# Ohnishi law for ion-driven polymer etching

**Lecturer:** We consider a film whose repeat units contain C, H and O. A unit has $N_C$, $N_H$ and $N_O$ atoms of each, $N=N_C+N_H+N_O$ in total. These are the premises:

- Ions arrive with flux $J$ (ions per area and time), and each removes $Y$ carbon atoms on average. $Y$ does not depend on the polymer.
- Each oxygen atom leaves as CO, with one carbon atom of the film, at no ion cost.
- Hydrogen leaves at no ion cost.
- The mean volume per atom, $v$, is the same in all films compared.

I write $m=N_C-N_O$ and take $m>0$.

## Problem 1: The ion bill of one unit

**Lecturer:** In steady state, $r$ units are consumed per area and time. Find $r$.

**Student:** Ions remove carbon at the rate $YJ$, and a unit has $N_C$ carbons. So $r=YJ/N_C$?

**Lecturer:** That charges the ions for carbon that leaves as CO. Balance each element separately.

**Solution.** Let $F$ be the flux of CO. In steady state nothing accumulates, so what the consumed units supply must leave:

$$
\text{carbon: } N_C\,r = YJ+F,\qquad \text{oxygen: } N_O\,r=F .
$$

Subtracting the second equation from the first removes $F$:

$$
(N_C-N_O)\,r=YJ\quad\Rightarrow\quad r=\frac{YJ}{m}.
$$

The number $m$ is the ion bill: the carbon atoms per unit that ions must remove.

**Student:** And if the oxygen leaves as CO₂ instead?

**Lecturer:** Then the premise changes, and the bill with it. Let $F_2$ be the flux of CO₂. The oxygen balance reads $N_O r=2F_2$ and the carbon balance $N_C r=YJ+F_2$. Hence $r=YJ/(N_C-N_O/2)$. Each oxygen now saves the ions half a carbon, and the bill is higher for any unit that contains oxygen. We return to CO.

**Student:** Why did you demand $m>0$?

**Lecturer:** With $m\le 0$ and $YJ>0$, the equation $m\,r=YJ$ has no positive solution. Oxygen could then carry off all the carbon, and no steady state limited by ions exists under these premises.

## Problem 2: From units to thickness

**Lecturer:** Turn $r$ into a thickness rate $R$. Then find out what one more atom of each element in the unit does to it.

**Solution.** A unit occupies the volume $Nv$. Consuming $r$ units per area and time lowers the film by $rNv$ per time:

$$
R=YJv\,\Omega,\qquad \Omega=\frac{N}{N_C-N_O}.
$$

This is the Ohnishi law, and $\Omega$ is the Ohnishi number. At equal $Y$, $J$ and $v$, the rates of two polymers stand in the ratio of their Ohnishi numbers.

**Student:** Hydrogen costs no ions. Why does it count in the numerator?

**Lecturer:** Because it takes up volume. Substitute $N=m+N_H+2N_O$, which follows from $N_C=m+N_O$:

$$
\Omega=1+\frac{N_H+2N_O}{m}.
$$

One more hydrogen raises $\Omega$ by $1/m$. One more oxygen raises the numerator of the fraction by 2 and lowers $m$ by 1, so it raises $\Omega$ further, provided $m$ stays positive. One more carbon raises $m$ and lowers $\Omega$ if the unit has any hydrogen or oxygen. For pure carbon $\Omega=1$.

**Student:** I usually know a mass density, not an atomic volume.

**Lecturer:** Let $M$ be the mass of one unit and $\rho$ the mass density. Then $Nv=M/\rho$, and

$$
R=\frac{YJM}{\rho\,m}.
$$

The total atom count has dropped out. So $N$ stands in for the volume of a unit, and it does so on the premise of equal $v$. If two films have equal $\rho$ instead, their rates compare as $M/m$, not as $N/m$.

## Problem 3: Does the carbon residue spoil the law?

**Student:** I have a deeper objection. If CO leaves freely, the surface loses oxygen and a carbon-rich residue stays behind. The ions then hit the residue, not the polymer. Why should the composition of the polymer still set the rate?

**Lecturer:** Let us put the residue into a model. Between the intact polymer and the plasma lies a residue with $s$ carbon atoms per area. When a unit at the polymer front is opened, it releases its hydrogen and CO at once and leaves $m$ carbons in the residue. Residue shields the front, so assume that the opening rate per area is

$$
u=u_0\,e^{-s/s_0}.
$$

At $t=0$ there is no residue. Define $g=mu_0/(YJ)$ and take $g>1$. Find $s(t)$, the depth $x(t)$ of the front below the original surface, and the time to clear a film of thickness $h$ with its residue.

**Solution, residue.** The residue gains $m$ carbons per opened unit and loses $YJ$ to the ions:

$$
\frac{ds}{dt}=mu_0e^{-s/s_0}-YJ .
$$

Use $\tau=s_0/(YJ)$, $z=t/\tau$ and $w=e^{s/s_0}$. Then $dw/dz=g-w$ with $w(0)=1$, so

$$
s(t)=s_0\ln\!\left[g-(g-1)e^{-t/\tau}\right],\qquad s_\infty=s_0\ln g .
$$

At $s_\infty$ the opening rate is $u=u_0/g=YJ/m$. That is the $r$ of Problem 1, and neither $u_0$ nor $s_0$ survives in it.

**Student:** So the residue grows until the front opens as fast as the ions can pay?

**Lecturer:** Yes, and that is how the ion bill of the polymer controls the rate even though ions strike the residue.

**Solution, front.** The carbon balance is $ds/dt=mu-YJ$, so $u=(YJ+ds/dt)/m$. The front advances by $Nv$ times $u$. Integration from $s(0)=0$ gives

$$
x(t)=Nv\int_0^t u\,dt' = Rt+v\,\Omega\,s(t).
$$

The front runs ahead of the steady line $Rt$ by $v\Omega s$, a lead that settles at $v\Omega s_\infty$.

**Student:** Then the film clears earlier than $h/R$.

**Lecturer:** The front reaches the bottom earlier, but the residue is still there.

**Solution, clearing.** The front reaches the bottom at $t_f$, where $Rt_f+v\Omega s(t_f)=h$. No new carbon arrives after that, and the ions need a further $s(t_f)/(YJ)$ to remove the residue. Since $R=YJv\Omega$, this further time equals $v\Omega s(t_f)/R$. The sum is

$$
t_{\rm clear}=t_f+\frac{v\Omega s(t_f)}{R}=\frac hR .
$$

The lead of the front and the delay by the residue cancel.

**Student:** What did you need $g>1$ for?

**Lecturer:** For $g<1$ the bare front supplies less carbon than the ions could remove. No residue builds up, the ions cannot reach their yield $Y$, and the opening rate $u_0$ sets the pace. The fixed-yield premise then fails.

## Problem 4: Mixed units and a lost side group

**Lecturer:** A film contains two kinds of unit, with number fractions $x_1$ and $x_2=1-x_1$. Both have positive $m_i$. Find its Ohnishi number.

**Student:** I would average: $x_1\Omega_1+x_2\Omega_2$.

**Lecturer:** Volumes add and ion bills add. Their ratios do not.

**Solution, mixture.** The average unit has $x_1N_1+x_2N_2$ atoms and the bill $x_1m_1+x_2m_2$. Therefore

$$
\Omega=\frac{x_1N_1+x_2N_2}{x_1m_1+x_2m_2}.
$$

With the atom fractions $f_i=x_iN_i/(x_1N_1+x_2N_2)$ this becomes

$$
\frac1\Omega=\frac{f_1}{\Omega_1}+\frac{f_2}{\Omega_2}.
$$

The quantity $1/\Omega$ is the ion bill per atom, and that is what averages over atoms.

**Lecturer:** Now suppose that a fraction $q$ of identical units has lost a hydrocarbon group with $n$ atoms, $k$ of them carbon. The group has left the film, and the film has shrunk in thickness at unchanged area and $v$. When does the loss raise the etch rate, and what happens to the clearing time?

**Solution, lost group.** The average unit now has $N-nq$ atoms and the bill $m-kq$, which we take as positive:

$$
\Omega(q)=\frac{N-nq}{m-kq},\qquad
\frac{d\Omega}{dq}=\frac{kN-nm}{(m-kq)^2}.
$$

The derivative is positive if $N/m>n/k$. The loss therefore raises the rate if the group by itself has a lower Ohnishi number than the whole unit.

The number of units per area, $\sigma=h/(Nv)$ for initial thickness $h$, does not change. The new thickness is $\sigma v(N-nq)$. Dividing by $R(q)=YJv\,\Omega(q)$ gives

$$
t_{\rm clear}(q)=\frac{\sigma(m-kq)}{YJ}=\frac hR\left(1-\frac{kq}{m}\right),
$$

where $R$ is the rate at $q=0$.

**Student:** So the clearing time falls even if the rate does not rise?

**Lecturer:** Yes. Every lost carbon is one that the ions no longer have to remove.

## Problem 5: Poly(methyl adamantyl methacrylate)

**Lecturer:** The repeat unit of this polymer is $\mathrm{C_{15}H_{22}O_2}$. Take a film of 100 nm. For the model, assume an ion flux of 2 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, a yield of 2 carbon atoms per ion and an atomic volume of 0.009 $\mathrm{nm^3}$. For the residue, assume $s_0=$ 5 × 10¹⁵ $\mathrm{cm^{-2}}$ and $g=$ 10. Find the Ohnishi number, the rate and the clearing time. Then compare with poly(methyl methacrylate), $\mathrm{C_5H_8O_2}$, and treat the loss of $\mathrm{C_{11}H_{16}}$ from the side group.

**Solution, rate.** The unit has $N=$ 39 atoms and the ion bill $m=15-2=$ 13. So

$$
\Omega=\frac{15+22+2}{15-2},
$$

which is 3. The rate is $R=YJv\Omega=$ 1.08 nm/s, and the film clears in $h/R=$ 92.6 s. These times and rates are the model's, since they rest on the assumed parameters. The Ohnishi number follows from the formula of the unit.

**Student:** Is the assumed atomic volume compatible with a sensible density?

**Lecturer:** You can see what it implies. With the atomic masses, $\rho=M/(Nv)$ gives 1.11 $\mathrm{g/cm^3}$ for the model film.

**Solution, residue.** The residue builds up with the time constant $\tau=$ 1.25 s, and the front gains a lead of 3.11 nm. It reaches the bottom after 89.7 s. The ions then need another 2.88 s for the residue, and the sum is again 92.6 s.

**Solution, comparison.** For $\mathrm{C_5H_8O_2}$ the Ohnishi number is 5. At equal $Y$, $J$ and $v$, the adamantyl polymer etches at 0.600 times the rate of poly(methyl methacrylate).

**Student:** Both units have two oxygens. Where does the difference come from?

**Lecturer:** From the bill per atom. The two oxygens pay for two of 5 carbons in the small unit, but for two of 15 in the large one. The premise of equal $v$ matters too. If the two films had equal mass density instead, the ratio $M/m$ from Problem 2 would give 0.540 in place of 0.600.

**Student:** And if the oxygen left as CO₂?

**Lecturer:** The bill would be $15-1$, and $N$ divided by it is 2.79. The rate would drop by the factor 0.929.

**Solution, lost side group.** Removing $\mathrm{C_{11}H_{16}}$ from the unit leaves $\mathrm{C_4H_6O_2}$, a methacrylic acid unit. The group has $n=$ 27 atoms and $k=$ 11 carbons, so $n/k=$ 2.45. This is below the 3 of the whole unit, and by Problem 4 the loss raises the rate.

**Student:** The acid unit has an Ohnishi number of 6. With half the groups gone, I expect the midpoint, 4.50.

**Lecturer:** That is the average we rejected in Problem 4. Half the units are acid units, but they hold only 23.5 percent of the atoms. Inserting $q=1/2$ in $\Omega(q)$ gives 3.40.

The true $\Omega(q)$ lies below the average over units at every partial loss, and the two agree only at $q=0$ and $q=1$. Both are plotted against the fraction $q$ of $\mathrm{C_{15}H_{22}O_2}$ units that have lost their $\mathrm{C_{11}H_{16}}$. The average rises along a straight line, whereas $\Omega(q)$ rises slowly at first and makes up the difference as the last groups go.

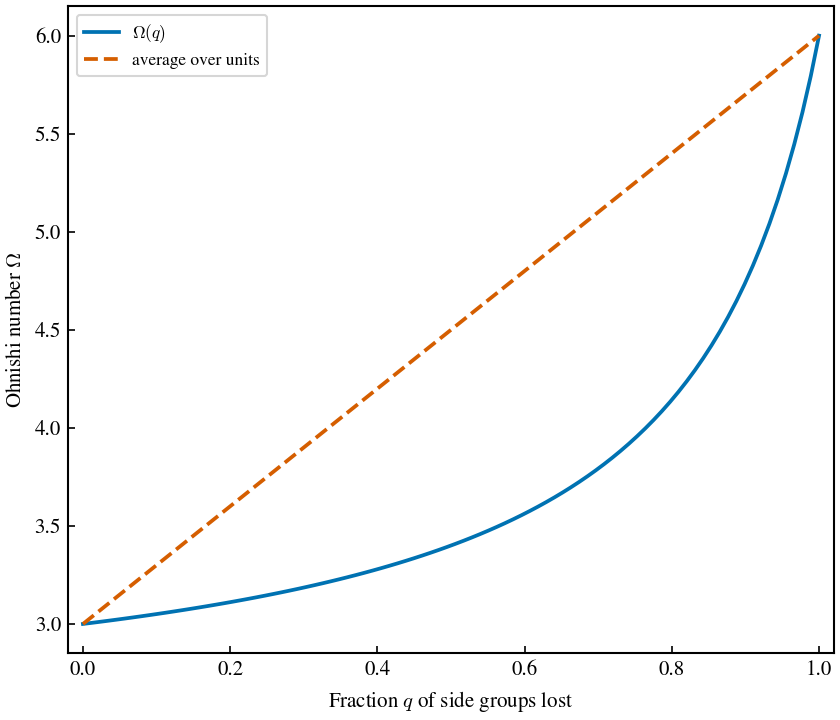

| Fraction $q$ of groups lost | $\Omega$ | Thickness (nm) | Rate (nm/s) | Clearing time (s) |
|---|---|---|---|---|
| 0 | 3 | 100 | 1.08 | 92.6 |
| 1/2 | 3.40 | 65.4 | 1.22 | 53.4 |
| 1 | 6 | 30.8 | 2.16 | 14.2 |

**Student:** From the first row to the last the rate grows by a factor of 2, but the clearing time shrinks to 0.154 of its value. Those don't match.

**Lecturer:** The film has also shrunk, to 0.308 of its thickness. Divide that by the gain in rate and you have the factor for the time. You can also read it from the ion bill: of the 13 carbons per unit that ions had to remove, 2 are left.